# Single-electron current step at a grain boundary

A polysilicon string carries a current $I$ at fixed voltage $V$. One grain boundary in it holds $n$ trapped electrons, raises a barrier $E$ for conduction electrons, and contributes a fraction $f$ of the string resistance. Trapping one more electron there changes the current by the relative amount

$$\frac{\Delta I}{I}\approx-\frac{2fE}{n\,kT}.$$

The premises are a step that is small, grains that stay partly depleted, and a barrier high enough for the depletion approximation, $E\gg kT$. The last section derives the correction when $E$ is comparable with $kT$.

## Conventions and model

- $q>0$ is the elementary charge, $k$ Boltzmann's constant and $T$ the temperature.
- $x$ runs along the string. The boundary is a flat sheet of area $A$ at $x=0$, neutral when empty. Its charge is $-qn$, spread evenly over $A$.
- The grains have a uniform density $N$ of ionised donors and a permittivity $\varepsilon$.
- $W(x)$ is the energy of the conduction-band edge, with $W=0$ in the neutral part of a grain. The barrier is $E=W(0)$.
- $R_b$ is the resistance of the boundary and $R_s$ that of everything else in series, so $f=R_b/(R_s+R_b)$, taken before the step.
- "Partly depleted" means that a neutral region remains inside each adjoining grain.

The model system is a doped polysilicon string at 233 K with a barrier of 50 meV. The ratio of barrier to thermal energy is $E/kT=$ 2.49. The other parameters are assumed: $n=$ 32 trapped electrons, a resistance fraction $f=$ 0.25, a boundary area of 2000 nm², a relative permittivity of 12 and a grain length of 60 nm.

## Route 1: solve for the barrier, then count the electrons that cross it

This route finds the band profile explicitly, obtains the boundary resistance from the velocity distribution, and compares the string before and after a whole electron is added.

### Step 1: the barrier as a function of the trapped number

In the depletion approximation, mobile electrons are absent for $|x|<w$ and the grain is neutral beyond. The donor charge in the depleted region is $+qN$ per volume. Since $W$ is $-q$ times the electrostatic potential, Poisson's equation reads

$$\frac{d^2W}{dx^2}=\frac{q^2N}{\varepsilon},\qquad 0<|x|<w.$$

Both $W$ and its slope vanish at the depletion edges, because the neutral region has no field. Two integrations give

$$W(x)=\frac{q^2N}{2\varepsilon}\,(w-|x|)^2.$$

The donors uncovered on the two sides balance the trapped electrons:

$$2NAw=n,\qquad w=\frac{n}{2NA}.$$

The barrier is the value at the sheet:

$$E(n)=\frac{q^2Nw^2}{2\varepsilon}=\frac{q^2n^2}{8\varepsilon NA^2}.$$

It grows as $n^2$. One factor of $n$ comes from the field at the sheet and the other from the distance over which that field extends.

For the model, this equation fixes the donor density that belongs to the stated barrier and trapped number: $N=$ 9.65 × 10¹⁷ cm⁻³. The depletion width is $w=$ 8.29 nm on each side. A grain with such a boundary at each end loses $2w$ of its length. After one more electron is added to each boundary, this is 17.1 nm, less than the grain length, so the grain stays partly depleted.

### Step 2: the resistance of the boundary

Electrons in the neutral grain have density $N$, an isotropic effective mass $m$ and a Maxwell velocity distribution. Those heading for the boundary cross if their kinetic energy along $x$ exceeds $E$, and they do not scatter on the way. The flux per area from one side is

$$\Phi=N\int_{\sqrt{2E/m}}^{\infty}v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv
=N\sqrt{\frac{kT}{2\pi m}}\;e^{-E/kT}.$$

At zero voltage, equal fluxes from the two sides cancel. Let a small voltage $v_b$ fall across the boundary. Seen from the side that supplies the net flow, the barrier is lowered to $E-a$. Seen from the other side, it is raised to $E+b$, with $a+b=qv_b$. The net current is

$$I=qA\Phi\left(e^{a/kT}-e^{-b/kT}\right)\approx qA\Phi\,\frac{a+b}{kT}=\frac{q^2A\Phi}{kT}\,v_b.$$

To first order, the way the voltage divides between the two sides drops out. The resistance is therefore

$$R_b=\frac{kT}{q^2A\Phi}=R_0\,e^{E/kT},\qquad
R_0=\frac{\sqrt{2\pi m\,kT}}{q^2AN}.$$

The prefactor $R_0$ contains neither $E$ nor $n$. Trapping acts on $R_b$ through the exponential alone.

### Step 3: add one electron

The barrier after the step follows from its quadratic law:

$$E(n+1)=E\left(1+\frac1n\right)^2,\qquad
E(n+1)-E(n)=E\,\frac{2n+1}{n^2}.$$

Define the change in units of the thermal energy,

$$g=\frac{E}{kT}\,\frac{2n+1}{n^2}.$$

The boundary resistance is multiplied by $e^g$ while $R_s$ stays fixed. The total resistance is thus multiplied by $(1-f)+fe^g$. At fixed $V$ the current is divided by the same factor, so

$$\frac{\Delta I}{I}=\frac{1}{1+f\,(e^g-1)}-1.$$

This expression holds for a step of any size within the model.

### Step 4: take the small step

Write $u=E/kT$. Then $g=2u/n+u/n^2$, and to second order in $1/n$

$$e^g-1=\frac{2u}{n}+\frac{u+2u^2}{n^2}+\dots$$

Expanding the fraction to the same order, $1/(1+z)-1=-z+z^2-\dots$ with $z=f(e^g-1)$, gives

$$\frac{\Delta I}{I}=-\frac{2fu}{n}\left[1+\frac1n\left(\frac12+u(1-2f)\right)+\dots\right].$$

The leading term is the stated result:

$$\boxed{\frac{\Delta I}{I}\approx-\frac{2fE}{n\,kT}}$$

The bracket says what a small step means. Since $f$ lies between 0 and 1, the first correction is small when $n\gg1$ and $n\gg E/kT$.

## Route 2: scale the stored energy, then follow the sensitivities

This route never solves for the band profile. It obtains the slope of the barrier from the way the field energy scales, obtains the conductance by counting transverse modes, and joins the parts by logarithmic derivatives. The trapped number is treated as a continuous variable until the end.

### Step 1: how the field energy scales

Let $F(x)$ be the electric field around a boundary with $n$ trapped electrons. In the depletion approximation it has three properties:

1. its slope is $qN/\varepsilon$ inside the depleted region;
2. it jumps by $-qn/(\varepsilon A)$ at the sheet;
3. it vanishes outside the depleted region.

Now multiply the trapped number by $\lambda$, and consider the trial field

$$F_\lambda(x)=\lambda\,F(x/\lambda).$$

Its slope is $F'(x/\lambda)$, which is still $qN/\varepsilon$ in a depleted region stretched by $\lambda$. Its jump at the sheet is $\lambda$ times the old one, as $\lambda n$ electrons require. It vanishes outside the stretched region. It therefore satisfies all three conditions and is the field for $\lambda n$ electrons, provided that the grains remain partly depleted.

The stored field energy is

$$U=\frac{\varepsilon A}{2}\int F^2\,dx.$$

Under the scaling, $F^2$ contributes a factor $\lambda^2$ and the stretched coordinate a factor $\lambda$. Hence $U(\lambda n)=\lambda^3U(n)$, which means

$$U(n)=c\,n^3,$$

with a constant $c$ that depends on $q$, $\varepsilon$, $N$ and $A$ but not on $n$.

### Step 2: the barrier is the slope of the energy

Transfer a small number $dn$ of electrons slowly from the neutral grain to the sheet. The band edge is at zero where they start and at $E$ where they end. The work done against the field is $E\,dn$ to first order, and it is stored in the field. Therefore

$$E=\frac{dU}{dn}=3cn^2,\qquad
\frac{dE}{dn}=6cn=\frac{2E}{n}.$$

The factor 2 in the final result is the exponent of the field energy, 3, less the 1 removed by differentiation. The value of $c$ is not needed.

### Step 3: the conductance from the mode count

Treat the boundary as a conductor between two reservoirs with electrochemical potential $\mu$, measured from the band edge in the neutral grain. An electron of total energy $\epsilon$ is transmitted with certainty if its energy along $x$ exceeds $E$, and is reflected otherwise. The sheet is flat and uniform, so transverse momentum is conserved. The open modes are those with transverse kinetic energy below $\epsilon-E$. For one spin and one isotropic band of mass $m$, their number is

$$M(\epsilon)=\frac{A}{(2\pi)^2}\,\pi\,\frac{2m(\epsilon-E)}{\hbar^2}
=\frac{A\,m\,(\epsilon-E)}{2\pi\hbar^2},\qquad \epsilon>E.$$

The Landauer formula for small voltage, with a factor 2 for spin, gives the conductance

$$G=\frac{2q^2}{h}\int_E^\infty M(\epsilon)\left(-\frac{dp}{d\epsilon}\right)d\epsilon,
\qquad p(\epsilon)=e^{(\mu-\epsilon)/kT}.$$

Here $p$ is the occupation in the Boltzmann limit, for which $-dp/d\epsilon=p/kT$. With $y=\epsilon-E$, the integral needed is

$$\int_0^\infty \frac{y}{kT}\,e^{-y/kT}\,dy=kT,$$

and the conductance becomes

$$G=\frac{q^2A\,m\,kT}{2\pi^2\hbar^3}\;e^{(\mu-E)/kT}.$$

The donor density fixes $\mu$ in the neutral grain, so $\mu$ does not change when an electron is trapped. At constant temperature,

$$\frac{d\ln G}{dE}=-\frac1{kT}.$$

### Step 4: the current follows the conductance in proportion to $f$

The string current is $I=V/(R_s+1/G)$. Its logarithmic sensitivity to the boundary conductance is

$$\frac{\partial\ln I}{\partial\ln G}=\frac{1/G}{R_s+1/G}=f.$$

A boundary that carries a small part of the resistance therefore passes on the same small part of its own relative change.

### Step 5: join the three sensitivities

The chain rule gives

$$\frac{d\ln I}{dn}
=\frac{\partial\ln I}{\partial\ln G}\;\frac{d\ln G}{dE}\;\frac{dE}{dn}
=f\left(-\frac1{kT}\right)\frac{2E}{n}.$$

One electron is the increment $\Delta n=1$. For a small step, $\Delta I/I\approx(d\ln I/dn)\,\Delta n$, and so

$$\boxed{\frac{\Delta I}{I}\approx-\frac{2fE}{n\,kT}}$$

### Two checks between the routes

Integrating $F^2$ for the linear field gives $c=q^2/(24\varepsilon NA^2)$. Then $3cn^2$ equals the barrier found from Poisson's equation.

The Boltzmann density of electrons in the neutral grain is

$$N=2\left(\frac{m\,kT}{2\pi\hbar^2}\right)^{3/2}e^{\mu/kT}.$$

With this density, the mode-count conductance $G$ equals $1/R_b$ from the velocity integral.

## The step in the model string

For the stated barrier and temperature and the assumed $n$ and $f$, the linear formula gives a current drop of 3.89 %. The full expression of Route 1 gives 4.11 %. The table keeps $E$, $T$ and $f$ fixed and varies the assumed trapped number; the area or the donor density has to change with it to keep $E$ the same.

| Trapped electrons $n$ | Drop, linear formula (%) | Drop, full step (%) | Full / linear |
|---|---|---|---|
| 16 | 7.78 | 8.64 | 1.11 |
| 32 | 3.89 | 4.11 | 1.06 |
| 64 | 1.95 | 2.00 | 1.03 |

The ratio in the last column approaches 1 as $n$ grows, as the bracket in Route 1 requires.

Geometry enters through $n$. Substituting $n=2NAw$ and $E=q^2Nw^2/2\varepsilon$ gives

$$\frac{2E}{n}=\frac{q^2w}{2\varepsilon A},\qquad
\frac{\Delta I}{I}\approx-f\,\frac{q^2w}{2\varepsilon A\,kT}.$$

At fixed $f$, $T$, $N$ and $E$, the width $w$ is fixed too, and halving the boundary area doubles the relative step.

The formula can also be read backwards. Take a made-up reading in which the current drops by 2 % when one electron is trapped, with the same $E$, $T$ and $f$. The linear formula then assigns $n=2fE/(kT\,|\Delta I/I|)=$ 62.3 electrons to the boundary.

## What each route assumes

### Premises shared by both

- The string is a series circuit at fixed voltage, and each part responds linearly. For the boundary this requires $qv_b\ll kT$.
- The trapped electron changes $R_b$ and leaves $R_s$ unchanged.
- The trapped charge acts as a uniform sheet, and the field points along the string. The field of a gate does not share in balancing the added charge.
- The donor density is uniform, and neutral material remains in the grains before and after the step.
- Electrons pass over the barrier, not through it, and obey Boltzmann statistics.
- The depleted region contains no mobile electrons.

### Premises particular to Route 1

Route 1 assumes a Maxwell distribution of velocities in the neutral grain and no scattering across the barrier region. It needs the explicit parabolic profile. In return, it treats the electron as a whole unit and yields the full step, so it needs $n\gg1$ and $n\gg E/kT$ in its last expansion alone.

### Premises particular to Route 2

Route 2 assumes that the work of slow charge transfer is stored as field energy, and that the field keeps its shape when stretched. Its transport part assumes reservoirs on both sides, conserved transverse momentum and a transmission that jumps from zero to one at the barrier top. It treats $n$ as continuous from the start, so by itself it gives the slope and not the finite step.

### How much the depletion premise matters

The last shared premise can be tested by restoring the mobile electrons. Let $\eta(x)=W(x)/kT$, with the value $u=E/kT$ at the sheet. Their density is $Ne^{-\eta}$, and Poisson's equation becomes

$$\frac{d^2\eta}{dx^2}=\frac{1-e^{-\eta}}{L^2},\qquad L^2=\frac{\varepsilon kT}{q^2N}.$$

Take grains long enough for $\eta$ and its slope to vanish in their interior. Multiplying by $d\eta/dx$ and integrating from there to the sheet gives

$$\frac12\left(\frac{d\eta}{dx}\right)^2=\frac{u-1+e^{-u}}{L^2}.$$

By Gauss's law, $n$ is proportional to the slope at the sheet, hence to $\sqrt{u-1+e^{-u}}$. Differentiating $\ln n$ with respect to $u$ and inverting gives

$$\frac{du}{dn}=\frac{2}{n}\,\frac{u-1+e^{-u}}{1-e^{-u}}.$$

Since $R_b$ remains proportional to $e^u$, the small-step result acquires a factor $\kappa$:

$$\frac{\Delta I}{I}\approx-\kappa\,\frac{2fE}{n\,kT},\qquad
\kappa=\frac{u-1+e^{-u}}{u\,(1-e^{-u})}.$$

For $u\to\infty$ the factor tends to 1, which recovers the boxed result. At the stated barrier and temperature, $\kappa=$ 0.689. With the same $E$, $T$, $f$ and $n$, the linear current drop becomes 2.68 % instead of 3.89 %. The trapped number inferred from the made-up reading is reduced by the same factor, to 42.9.

How high must the barrier be before the depletion approximation gives the small step accurately? The plot shows $\kappa$ against $E/kT$, the only parameter on which it depends. The factor approaches 1 slowly: the model string lies well below that limit, and even at $E/kT=$ 10 the factor is only 0.90.

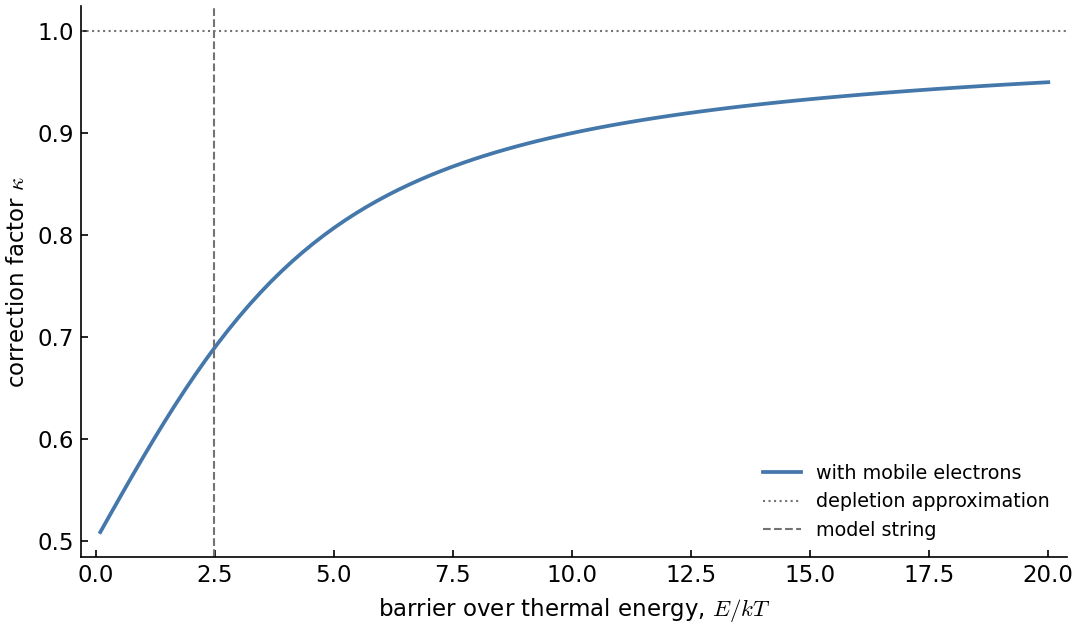

The correction also shows where each derivation uses the premise. In Route 1 the parabola is replaced by the solution of the new equation. In Route 2 the stretched field no longer solves the problem: stretching multiplies $W$ by $\lambda^2$, which changes $e^{-W/kT}$ and with it the charge density.